Dear colleague,

Your Si$_{1-x}$Ge$_x$ buffer with $x=0.8$ is relaxed at its growth temperature and then cooled on silicon. The strain it holds when cold follows from the seven problems below, each with its solution.

The conventions are these. The growth temperature is $T_g$ and the final temperature is $T_0<T_g$. The subscripts $L$ and $S$ mean layer and substrate. The linear expansion coefficient is the instantaneous one,
\begin{equation}
\alpha(T)=\frac{1}{a}\frac{da}{dT},
\label{alpha}
\end{equation}
where $a(T)$ is the lattice parameter of the unstressed cubic crystal. Strain is measured from the layer's own unstressed size at the same temperature and is positive in tension. Both crystals have (001) surfaces, and I consider the region far from the wafer edge.

\section*{Problem 1: Free contraction}

An unstressed crystal cools from $T_g$ to $T_0$. Find the ratio of its final to its initial lattice parameter.

\textbf{Solution.} Equation (\ref{alpha}) says that $d(\ln a)=\alpha\,dT$. Integration from $T_0$ to $T_g$ gives
\begin{equation}
\frac{a(T_0)}{a(T_g)}=\exp\left(-\int_{T_0}^{T_g}\alpha(T)\,dT\right).
\label{free}
\end{equation}

\section*{Problem 2: The layer follows the substrate}

At $T_g$ the layer is fully relaxed by misfit dislocations. During cooling no dislocation moves or forms, and the substrate is so thick that it contracts as if it were free. Find the in-plane strain of the layer at $T_0$.

\textbf{Solution.} Take a line along the interface that spans $N_L$ cells of the layer and $N_S$ cells of the substrate. Full relaxation means that both crystals have their unstressed lattice parameters at $T_g$, so
\begin{equation}
N_L\,a_L(T_g)=N_S\,a_S(T_g).
\label{count}
\end{equation}
Elastic cooling keeps $N_L$ and $N_S$ fixed. At $T_0$ the line has the length $N_S a_S(T_0)$ set by the substrate, while the unstressed layer would have the length $N_L a_L(T_0)$. The strain is therefore
\begin{equation}
\varepsilon=\frac{N_S\,a_S(T_0)}{N_L\,a_L(T_0)}-1
=\frac{a_S(T_0)}{a_S(T_g)}\,\frac{a_L(T_g)}{a_L(T_0)}-1 .
\end{equation}
The lattice misfit at $T_g$ has dropped out, because the dislocations account for it through equation (\ref{count}). Inserting equation (\ref{free}) for each crystal gives
\begin{equation}
\varepsilon=e^{\Delta}-1,\qquad
\Delta=\int_{T_0}^{T_g}\left[\alpha_L(T)-\alpha_S(T)\right]dT .
\label{exact}
\end{equation}

\section*{Problem 3: Small strain and its sign}

Reduce equation (\ref{exact}) to first order in $\Delta$, give the remainder, and state when the layer is in tension.

\textbf{Solution.} Taylor's theorem with the integral remainder gives
\begin{equation}
e^{\Delta}-1=\Delta+\int_0^{\Delta}(\Delta-s)\,e^{s}\,ds .
\end{equation}
For $\Delta>0$ the factor $e^s$ lies between $1$ and $e^\Delta$, so the remainder lies between $\Delta^2/2$ and $\Delta^2e^{\Delta}/2$. To first order,
\begin{equation}
\varepsilon=\int_{T_0}^{T_g}\left[\alpha_L(T)-\alpha_S(T)\right]dT .
\label{main}
\end{equation}
Since $e^\Delta-1$ has the sign of $\Delta$, the layer is in tension when the integral is positive. It is sufficient that $\alpha_L>\alpha_S$ throughout the interval. The layer then wants to shrink more than the substrate allows, and it stays stretched.

\section*{Problem 4: Stress that belongs to the strain}

A cubic (001) layer has equal in-plane strains $\varepsilon$ along its two cube axes and a free surface. Find the in-plane stress and the elastic energy density in linear elasticity.

\textbf{Solution.} The free surface requires
\begin{equation}
\sigma_{zz}=C_{11}\varepsilon_{zz}+2C_{12}\varepsilon=0,
\qquad \varepsilon_{zz}=-\frac{2C_{12}}{C_{11}}\,\varepsilon .
\end{equation}
The in-plane stress is $(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_{zz}$, which becomes
\begin{equation}
\sigma=M\varepsilon,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\label{modulus}
\end{equation}
Two in-plane directions each contribute $\sigma\varepsilon/2$ to the energy density, and the normal direction contributes nothing. The energy density is $M\varepsilon^2$.

\section*{Problem 5: How thick is a thick substrate?}

The wafer is now free to shrink and to bend. The layer has thickness $h_L$ and modulus $M_L$, the substrate $h_S$ and $M_S$. Find the mean layer strain to first order in $\Delta$, and show that equation (\ref{main}) is its limit for a thick substrate.

\textbf{Solution.} Put the interface at $z=0$, with the layer at $z>0$. Let $e(z)$ be the in-plane strain of the substrate, measured from its unstressed size at $T_0$, and continue the same function into the layer. For small deflections with plate normals that stay straight, $e$ is linear in $z$:
\begin{equation}
e(z)=g+k\,\frac{z}{h_S}.
\end{equation}
The wafer is taken to deform equally along both in-plane axes. The layer strain is $e(z)+\Delta$ to first order, because it equals $\Delta$ when the substrate is unstrained. With the energy density of Problem 4, the energy per area is
\begin{equation}
U=M_S\int_{-h_S}^{0}e^2\,dz+M_L\int_{0}^{h_L}(e+\Delta)^2\,dz .
\end{equation}
Define $m=M_L/M_S$ and $r=h_L/h_S$. Setting the derivatives of $U$ with respect to $g$ and $k$ to zero gives the balance of forces and of moments:
\begin{equation}
(1+mr)\,g-\frac{1-mr^2}{2}\,k=-mr\,\Delta ,
\end{equation}
\begin{equation}
-\frac{1-mr^2}{2}\,g+\frac{1+mr^3}{3}\,k=-\frac{mr^2}{2}\,\Delta .
\end{equation}
The determinant of this system is $Q/12$, with
\begin{equation}
Q=1+4mr+6mr^2+4mr^3+m^2r^4 .
\end{equation}
Cramer's rule yields
\begin{equation}
g=-\frac{mr\,(4+3r+mr^3)}{Q}\,\Delta,\qquad
k=-\frac{6mr\,(1+r)}{Q}\,\Delta .
\end{equation}
The mean of $e+\Delta$ over the layer is $\Delta+g+rk/2$. Collecting terms over the common denominator $Q$ leaves
\begin{equation}
\bar\varepsilon=\frac{1+mr^3}{Q}\,\Delta=\left(1-4mr+O(r^2)\right)\Delta .
\label{finite}
\end{equation}
As $r\to0$ at fixed $m$, $\bar\varepsilon\to\Delta$, which is equation (\ref{main}). In that limit the strain does not depend on the elastic moduli. For a thin layer, the condition for a thick substrate is $4mr\ll1$.

The mean layer strain falls ever further below its thick-substrate value $\Delta$ as the layer takes up a larger share of the wafer. The figure shows $\bar\varepsilon/\Delta$ from equation (\ref{finite}) against $r$ for equal moduli, $m=1$, together with the thin-layer form $1-4mr$. The two curves merge at small $r$, while for thicker layers the thin-layer form overstates the loss of strain.

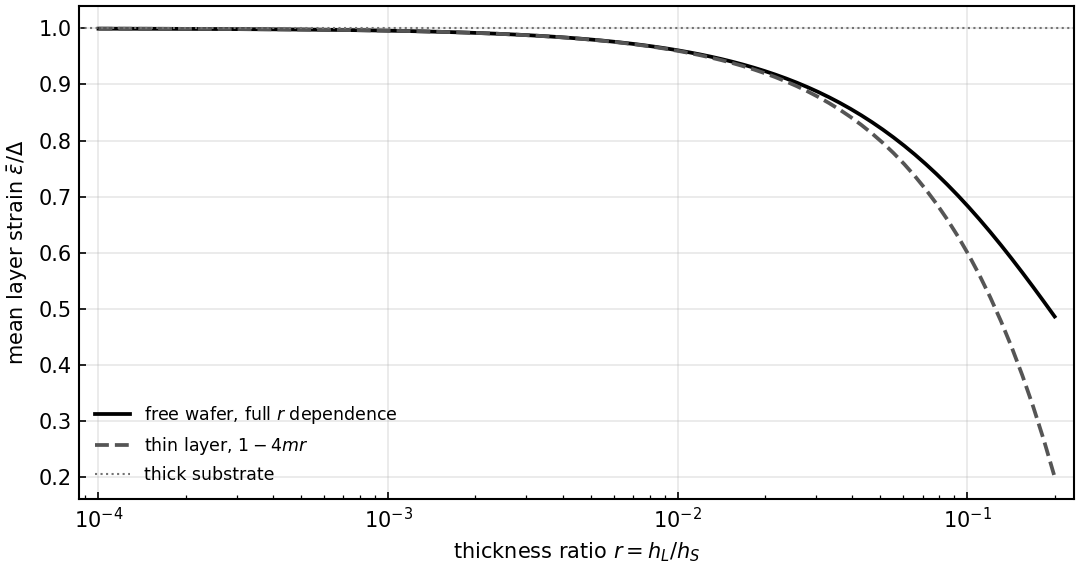

\section*{Problem 6: Composition and temperature dependence}

Assume that the alloy's expansion coefficient is the linear mixture
\begin{equation}
\alpha_L=(1-x)\,\alpha_{\rm Si}+x\,\alpha_{\rm Ge},
\end{equation}
and that the coefficients of both elements vary linearly with temperature between $T_0$ and $T_g$. Evaluate $\Delta$ for a silicon substrate.

\textbf{Solution.} The difference of the coefficients is $\alpha_L-\alpha_S=x(\alpha_{\rm Ge}-\alpha_{\rm Si})$. It is linear in $T$, so its integral is the mean of its end values times the interval:
\begin{equation}
\Delta=x\,\frac{\delta(T_0)+\delta(T_g)}{2}\,(T_g-T_0),
\qquad \delta=\alpha_{\rm Ge}-\alpha_{\rm Si}.
\label{ramp}
\end{equation}
Pure germanium is the case $x=1$. In this model the alloy layer has the fraction $x$ of the germanium layer's $\Delta$, with the same sign.

\section*{Problem 7: Your buffer, cooled from growth}

The buffer with $x=0.8$ is fully relaxed at 800~$^\circ$C, that is $T_g=1073.15$~K, and cools elastically to $T_0=293$~K. It is 2000~nm thick on a silicon wafer of 0.725~mm. Find its strain, its stress, and the degree of relaxation that you would deduce from its in-plane lattice parameter at $T_0$.

\textbf{Data.} For silicon at $T_0$ the compiled expansion coefficient is 2.6~ppm/K (Kaye and Laby Online, NPL, 293~K). The other coefficients are assumed: 4.5~ppm/K for silicon at $T_g$, and for germanium 6~ppm/K at $T_0$ and 8~ppm/K at $T_g$. The compiled elastic constants of silicon are $C_{11}=165.64$~GPa and $C_{12}=63.94$~GPa (Oses 2018, temperature not stated), and I use them at $T_0$. The layer's biaxial modulus is assumed to be $M_L=150$~GPa. Its unstressed lattice parameter at $T_0$ is assumed to exceed that of silicon by the fraction $f=3.3$~\%. The results below are therefore those of a model buffer.

\textbf{Solution.} The differences of the elemental coefficients are $\delta(T_0)=3.40$~ppm/K and $\delta(T_g)=3.50$~ppm/K. Both are positive, so the layer is in tension. The cooling interval is 780.15~K, and equation (\ref{ramp}) gives
\begin{equation}
\Delta=0.215~\% .
\end{equation}
This is the strain on a thick substrate according to equation (\ref{main}). A pure germanium layer with the same temperatures and model coefficients would have 0.269~\%, also in tension.

Two corrections can now be computed. Keeping the exponential in equation (\ref{exact}) raises the strain by 2.32~ppm. For the finite wafer, equation (\ref{modulus}) gives $M_S=180$~GPa, and equation (\ref{finite}) lowers the strain by 19.7~ppm. The second correction is the larger one, and it is less than one fiftieth of $\Delta$. With it, the mean strain and the mean stress are
\begin{equation}
\bar\varepsilon=0.213~\%,\qquad
\bar\sigma=M_L\bar\varepsilon=320~\mathrm{MPa}.
\end{equation}

Define the degree of relaxation by comparing the layer's in-plane lattice parameter $a_\parallel$ with the unstressed values at $T_0$:
\begin{equation}
R=\frac{a_\parallel-a_S}{a_L-a_S}.
\end{equation}
With $a_L=(1+f)a_S$ and $a_\parallel=(1+\bar\varepsilon)a_L$ this becomes
\begin{equation}
R=1+\frac{1+f}{f}\,\bar\varepsilon .
\end{equation}
The model buffer gives $R=107$~\%. A value above 100~\% at $T_0$ is thus what full relaxation at $T_g$ followed by elastic cooling produces: the dislocations fix the cell count at $T_g$, and the silicon then holds the layer wider than its own unstressed size.